# Instanton mass derivative: H and D hopping on Ni(100)

**Question.** How does $L=\ln(k_H/k_D)$ respond when the temperature, barrier height, barrier width or Ni mass is changed?

## Result

Let $W(E)=\oint p\,dq$ be the action of the closed path under the barrier, with $W''(E)>0$ and a potential independent of mass. Below crossover, to exponential accuracy (prefactors omitted),

$$\ln k=-\frac S\hbar=-\beta E-\frac{W(E)}{\hbar},\qquad \frac{d\ln k}{d\ln m}=-\frac{W(E)}{2\hbar},$$

where $\beta=1/k_BT$ and $E$ makes $S$ stationary. With several atoms, $\partial\ln k/\partial\ln m_j=-W_j/2\hbar$, where $W_j=\oint m_j|\dot q_j|^2dt$ in imaginary time $t$ and $\sum_j W_j=W$. Crossover is at $k_BT_c=\hbar\omega_b/2\pi$, with $\omega_b$ the magnitude of the imaginary frequency.

## Model

One incoherent hop on a rigid lattice crosses $V=V_0\,\mathrm{sech}^2(x/a)$, with assumed $V_0=$ 0.15 eV and $a=$ 0.5 Å. Initial states form a thermal continuum from $E=0$. With $g=\pi a\sqrt{2mV_0}/\hbar$ and $\theta=T/T_c=k_BTg/V_0$,

$$\frac W\hbar=2g(1-\theta),\qquad L=(g_D-g_H)(2-\Theta),\qquad \Theta=\theta_H+\theta_D.$$

## Prediction by reasoning

Integrating the mass derivative gives $L=\int_{m_H}^{m_D}(W/2\hbar)\,d\ln m$, so $L$ follows $W$.

- **Cooling:** $E$ falls and $W$ grows, so $L$ rises: $\partial L/\partial\ln T=-(g_D-g_H)\Theta$.
- **Higher barrier:** $E=V_0\theta^2$ stays fixed while $W$ grows, so $L$ rises: $\partial L/\partial\ln V_0=g_D-g_H$.
- **Wider barrier:** the barrier lengthens, but $E\propto a^2$ rises. These compete: $\partial L/\partial\ln a=2(g_D-g_H)(1-\Theta)$. The sign changes at $\Theta=1$.
- **Heavier Ni:** the rigid lattice has $W_{Ni}=0$, so $L$ is unchanged.

## Calculation

In the model $T_c$ is 130 K for H and 92.2 K for D. At 70 K, $d\ln k/d\ln m=$ −6.18 for H, $L=$ 3.89 and $k_H/k_D=$ 48.7. At 35 K, $L=$ 7.47. The estimate is slope times fractional change; the last column recomputes $L$.

| Change | Estimated $\Delta L$ | Computed $\Delta L$ |
|---|---|---|
| $T$ from 70 to 35 K | 3.58 | 3.58 |
| $V_0$ up 10%, at 70 K | 0.552 | 0.539 |
| $a$ up 5%, at 70 K | −0.164 | −0.182 |
| $a$ up 5%, at 35 K | 0.194 | 0.185 |

The width response changes sign at 54.0 K.

$L=\ln(k_H/k_D)$ is plotted against the barrier width $a$ at 70 K and 35 K, with $V_0$ held at 0.15 eV. At 70 K it peaks at $a=$ 0.386 Å, where $\Theta=1$, and is already falling at the model width of 0.5 Å. At 35 K it rises across the whole range shown.

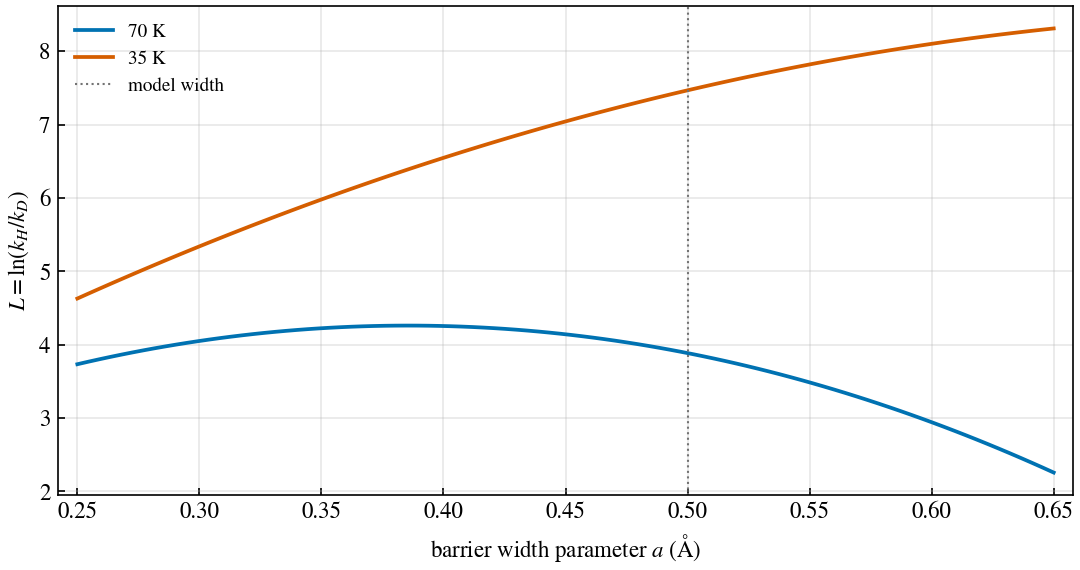

## Proof

The thermal rate is proportional to $\int dE\,e^{-\beta E-W/\hbar}$. Its exponent is stationary at $-W'(E)=\hbar\beta$. A mass change therefore contributes through $W$ at fixed $E$ alone. Since $p=\sqrt{2m(V-E)}$, $W\propto\sqrt m$, which gives the derivative.

For several atoms,

$$W=\oint\sqrt{2(V-E)\sum_j m_j|dq_j|^2}$$

is stationary under path variations at fixed $E$. Differentiating the explicit masses gives $\partial W/\partial\ln m_j=W_j/2$.

Because $W''>0$, the period $-W'$ decreases towards $2\pi/\omega_b$ at the barrier top; equating this to $\hbar\beta$ gives $T_c$.

For the model, put $y=x/a$ and $\epsilon=E/V_0$. Between the turning points,

$$J(\epsilon)=\int\sqrt{\mathrm{sech}^2y-\epsilon}\,dy,\qquad J'=-\frac12\int\frac{\cosh y\,dy}{\sqrt{1-\epsilon-\epsilon\sinh^2y}}=-\frac{\pi}{2\sqrt\epsilon}.$$

With $J(1)=0$, $J=\pi(1-\sqrt\epsilon)$ and $W/\hbar=2g(1-\sqrt\epsilon)$. Stationarity gives $\sqrt\epsilon=\theta$, hence $S/\hbar=g(2-\theta)$. Subtracting H from D, with $\theta\propto g$ at fixed $T$ and $V_0$, gives $L$. The slopes follow from

$$L=2(g_D-g_H)-\frac{2\pi^2a^2k_BT(m_D-m_H)}{\hbar^2}.$$